# Layer-to-layer tunnelling sensitivity of a tapered memory hole

## Statement

A charge-trap cell consists of a channel of outer radius $r$, a dielectric of thickness $h$ and a surrounding gate at radius $r+h$. Let $V$ be the voltage across the uncharged dielectric, equal on all layers, and let $E$ be the magnitude of the field at the channel surface. With $u=h/r$,

$$
E=\frac{V}{r\ln(1+u)},\qquad
s\equiv\frac{d\ln E}{d\ln r}=-1+\frac{u}{(1+u)\ln(1+u)} .
$$

If the injected current density follows the Fowler-Nordheim law $J=AE^2e^{-B/E}$, then

$$
S\equiv\frac{d\ln J}{d\ln r}=s\left(2+\frac{B}{E}\right).
$$

The field factor is negative for every $u>0$ and obeys

$$
\frac{u}{2(1+u)}<|s|<\frac{u}{1+u}.
$$

A narrower layer therefore carries the larger tunnelling current density at equal voltage. Two consequences follow under the premises below:

- **Programming.** A narrower layer reaches any given threshold shift sooner.
- **Wear.** A narrower layer receives more injected charge per unit channel area, both in a pulse of given duration and in a pulse stopped at a given threshold shift. In the second case the dependence on radius no longer contains $B/E$.

## Premises and conventions

1. The taper is weak: each layer is treated as a section of an infinitely long coaxial cylinder with its own constant $r$. The field is then radial.
2. The dielectric is represented by one homogeneous film of permittivity $\varepsilon$ and equivalent thickness $h$. Both are the same on every layer.
3. The tunnelling current density depends on the field at the channel surface alone, through the Fowler-Nordheim law. The positive constants $A$ and $B$ are the same on every layer.
4. Electrons tunnel outward from the channel, and all of them are captured in a thin shell at radius $r+a$, with $0\le a<h$. The shell is empty at the start of the pulse, and no charge leaves it.
5. The threshold shift $\Delta V$ is the additional gate voltage that restores a given surface field after charge has been captured.
6. Wear is measured by the injected charge per unit area of channel surface, $Q$.

All fields, charges and currents are written as magnitudes. Logarithmic derivatives mean relative changes: $d\ln E/d\ln r=(r/E)\,dE/dr$. They are taken at fixed $V$, $h$ and $a$.

## Proof of the field factor

Let $\rho$ be the distance from the axis. Between channel and gate there is no charge at the start of the pulse, so Gauss's law makes $\rho E(\rho)$ constant. Its value at the channel surface is $rE$, hence $E(\rho)=rE/\rho$. The voltage is the integral of this field:

$$
V=\int_r^{r+h}\frac{rE}{\rho}\,d\rho=rE\ln\frac{r+h}{r}=E\,f(r),
\qquad f(r)=r\ln\left(1+\frac hr\right).
$$

Thus $E=V/f$, which is the stated field. The length $f$ takes the place that the film thickness has in a planar capacitor.

At fixed $V$,

$$
\frac{d\ln E}{d\ln r}=-\frac{d\ln f}{d\ln r}
=-1-\frac{1}{\ln(1+u)}\,\frac{d\ln(1+u)}{d\ln r}.
$$

Since $u=h/r$ with $h$ fixed, $du/d\ln r=-u$, and so

$$
\frac{d\ln(1+u)}{d\ln r}=-\frac{u}{1+u}.
$$

Insertion gives the stated $s$.

## Proof of its sign and bounds

For $0<v<u$ the function $1/(1+v)$ lies between $1/(1+u)$ and 1. Integration over $v$ from 0 to $u$ gives

$$
\frac{u}{1+u}<\ln(1+u)<u .
$$

The left inequality makes the fraction in $s$ smaller than 1, so $s<0$. The right inequality makes that fraction larger than $1/(1+u)$, so

$$
|s|=1-\frac{u}{(1+u)\ln(1+u)}<1-\frac{1}{1+u}=\frac{u}{1+u}.
$$

For the lower bound, consider $w(u)=\ln(1+u)-2u/(2+u)$. It vanishes at $u=0$, and

$$
\frac{dw}{du}=\frac{1}{1+u}-\frac{4}{(2+u)^2}=\frac{u^2}{(1+u)(2+u)^2}>0 .
$$

Hence $\ln(1+u)>2u/(2+u)$, and

$$
|s|>1-\frac{2+u}{2(1+u)}=\frac{u}{2(1+u)} .
$$

Two limits follow from the formula for $s$. As $u\to0$, $s/u\to-1/2$, so the sensitivity disappears in the planar limit. As $u\to\infty$, $s\to-1$, because the logarithm in the denominator grows without bound.

## Proof of the current sensitivity

The logarithm of the tunnelling law is $\ln J=\ln A+2\ln E-B/E$. Differentiation with respect to $\ln E$ gives

$$
\frac{d\ln J}{d\ln E}=2+\frac{B}{E}.
$$

The chain rule multiplies this by $s$ and gives $S$. Both terms of the bracket are positive, so $S$ has the negative sign of $s$.

For a finite difference in radius, the substitution $E=V/f$ in the tunnelling law gives the ratio of the current densities on two layers 1 and 2:

$$
\ln\frac{J_2}{J_1}=2\ln\frac{f_1}{f_2}+\frac{B}{V}\,(f_1-f_2).
$$

This expression requires no expansion in the taper.

The taper may also be specified through the hole radius $R=r+h$. Since $h$ is fixed, $dR=dr$, and

$$
\frac{d\ln J}{d\ln R}=\frac{R}{r}\,S=(1+u)\,S .
$$

By the bounds on $|s|$, the magnitude of this sensitivity lies between $u/2$ and $u$ times $(2+B/E)$.

## Proof that narrow layers program faster

Let the shell hold the captured charge $\lambda$ per unit length. Gauss's law leaves $\rho E(\rho)=rE$ inside the shell and gives $\rho E(\rho)=rE+\lambda/(2\pi\varepsilon)$ outside it. Integration over both regions yields

$$
V=E f+\frac{\lambda L}{2\pi\varepsilon},\qquad L=\ln\frac{r+h}{r+a}.
$$

By premise 5 the second term is the threshold shift:

$$
\Delta V=\frac{\lambda L}{2\pi\varepsilon}.
$$

At constant gate voltage the surface field during the pulse is therefore $E=(V-\Delta V)/f$. For a given $\Delta V<V$ its logarithmic derivative with respect to $r$ is again $s$.

The captured charge grows at the rate $d\lambda/d\tau=2\pi rJ$, where $\tau$ is time. Hence

$$
\frac{d\,\Delta V}{d\tau}=\frac{rL\,J}{\varepsilon}.
$$

The current density is larger on a narrow layer, but the factor $rL$ also depends on radius. Its logarithmic derivative is

$$
\gamma\equiv\frac{d\ln(rL)}{d\ln r}
=1-\frac{r\,(h-a)}{(r+h)(r+a)\,L}.
$$

To bound $\gamma$, set $x=(r+h)/(r+a)>1$, so that $L=\ln x$ and $h-a=(r+a)(x-1)$. Then

$$
\gamma=1-\frac{r}{r+h}\,\frac{x-1}{\ln x}.
$$

Since $\ln x<x-1$,

$$
\gamma<1-\frac{r}{r+h}=\frac{u}{1+u}<2|s| ,
$$

where the last step is the lower bound on $|s|$. Since also $\ln x>(x-1)/x$, the subtracted term is smaller than $rx/(r+h)=r/(r+a)\le1$, and so $\gamma>0$.

The rate of threshold shift at given $\Delta V$ has the sensitivity

$$
P=s\left(2+\frac BE\right)+\gamma<-|s|\,\frac BE<0 .
$$

At every value of $\Delta V$ the narrow layer thus moves faster. The time to a given shift is the integral of the inverse rate, so it is shorter on the narrow layer, wherever the shell lies in the film.

This time has a closed form. With $v$ as the running value of the shift,

$$
T=\int_0^{\Delta V}\frac{\varepsilon f^2}{A\,rL\,(V-v)^2}\,e^{Bf/(V-v)}\,dv .
$$

The derivative of $e^{Bf/(V-v)}$ with respect to $v$ is $Bf(V-v)^{-2}e^{Bf/(V-v)}$. Therefore

$$
T=\frac{\varepsilon f}{A B\,rL}\left[e^{Bf/(V-\Delta V)}-e^{Bf/V}\right].
$$

## Proof that narrow layers wear faster

The injected charge per unit channel area is $Q=\lambda/(2\pi r)$. Elimination of $\lambda$ with the threshold shift gives

$$
Q=\frac{\varepsilon\,\Delta V}{rL}.
$$

**Pulse of given duration.** The narrow layer has reached the larger $\Delta V$ at the end of the pulse. Its $rL$ is smaller because $\gamma>0$. Both facts make its $Q$ larger.

**Pulse stopped at a given shift.** Now $\Delta V$ is the same on all layers, and

$$
\frac{d\ln Q}{d\ln r}=-\gamma .
$$

The narrow layer again receives the larger charge per area. The tunnelling constant $B$ does not appear, because the charge needed for a given threshold shift is fixed by electrostatics alone. The sensitivity is then set by geometry alone.

## Voltage that equalises the layers

Equal initial current density requires equal $E$, since $J$ increases monotonically with $E$. From $V=Ef$, the voltages on two layers must satisfy

$$
\frac{V_2}{V_1}=\frac{f_2}{f_1},\qquad \frac{d\ln V}{d\ln r}=|s| .
$$

The narrow layer needs the lower voltage.

## Numerical illustration: two decks, 176 layers

Consider a model hole made of two equal decks of 88 layers each, numbered from the top. In each deck the channel radius falls linearly from an assumed $r_t=$ 42 nm on the top layer to an assumed $r_b=$ 38 nm on the bottom layer. The equivalent thickness is an assumed $h=$ 18 nm, the capture shell lies at an assumed $a=$ 6 nm, and the tunnelling constant is an assumed $B=$ 25 V/nm. The voltage across the uncharged dielectric is $V=$ 18 V on every layer. The numbers below belong to this model.

The middle row of the table refers to the geometric mean radius $\sqrt{r_tr_b}$.

| Position in deck | $r$ (nm) | $u$ | $E$ (V/nm) | $s$ | $B/E$ | $S$ |
|---|---|---|---|---|---|---|
| top | 42 | 0.429 | 1.202 | −0.159 | 20.8 | −3.62 |
| mean | 39.95 | 0.451 | 1.211 | −0.165 | 20.6 | −3.73 |
| bottom | 38 | 0.474 | 1.222 | −0.171 | 20.5 | −3.84 |

**Current density.** The finite-difference formula gives $J_b/J_t=$ 1.453. The local law with $S$ at the mean radius gives $(r_b/r_t)^S=$ 1.453, which agrees within one part in a thousand.

**Distribution over the layers.** Each deck has 87 steps between neighbouring layers, so the geometric mean increase of $J$ per step downward is 0.43 percent. At the joint between the decks the radius returns from $r_b$ to $r_t$. From layer 88 to layer 89 the current density therefore falls by the full factor 1.45. Since $J$ is monotonic in $r$, this is also the largest ratio between any two layers of the hole.

**Programming time.** For a threshold shift of 3 V at constant gate voltage, the top layer of a deck needs 1.50 times as long as the bottom layer. The constants $A$ and $\varepsilon$ cancel from this ratio.

**Wear.** If each layer is stopped at the same threshold shift, the bottom layer receives 1.023 times the charge per area of the top layer. This ratio is smaller than the ratio of the initial current densities.

The charge per area at equal threshold shift differs far less between the end layers of a deck than the initial current density or the programming time does. The plot shows the three ratios against the bottom radius $r_b$, with $r_t=$ 42 nm, $h=$ 18 nm, $a=$ 6 nm, $B=$ 25 V/nm, $V=$ 18 V and $\Delta V=$ 3 V held fixed. All three ratios equal 1 without taper, at $r_b=r_t$, and grow as the bottom layer narrows.

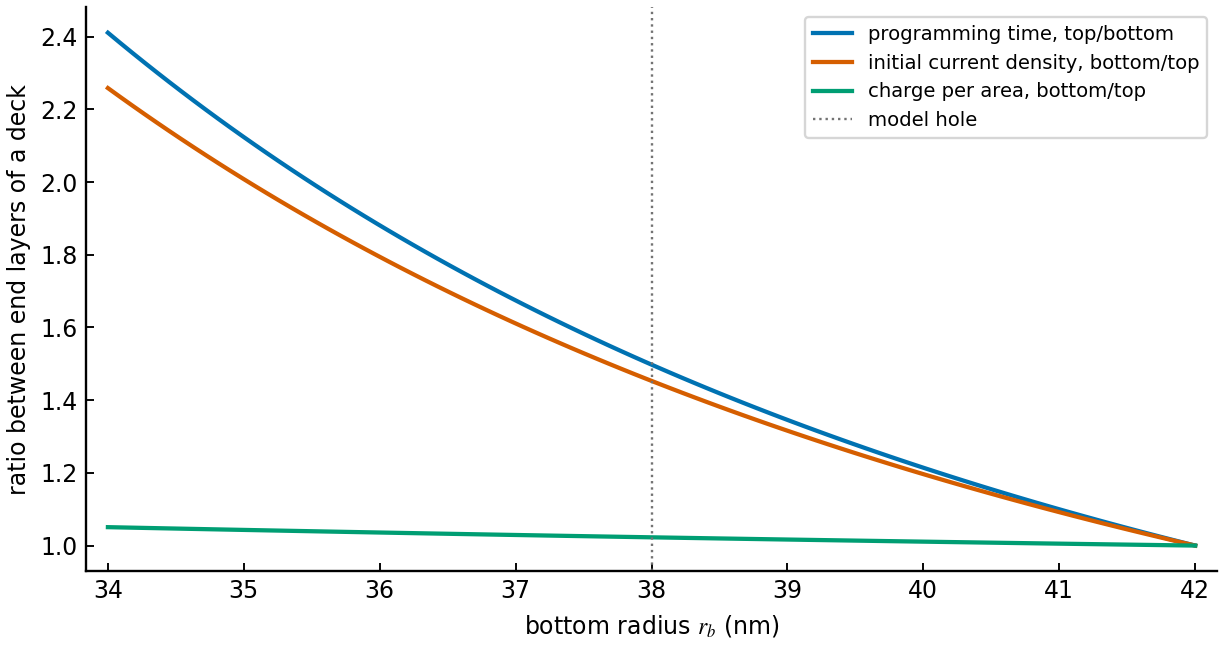

**Equalising voltage.** The bottom layer has the same initial current density as the top layer when its dielectric voltage is 17.71 V, that is, 0.295 V below the common value. A correction that follows the radius must be reset at the joint, because layer 89 has the radius of layer 1.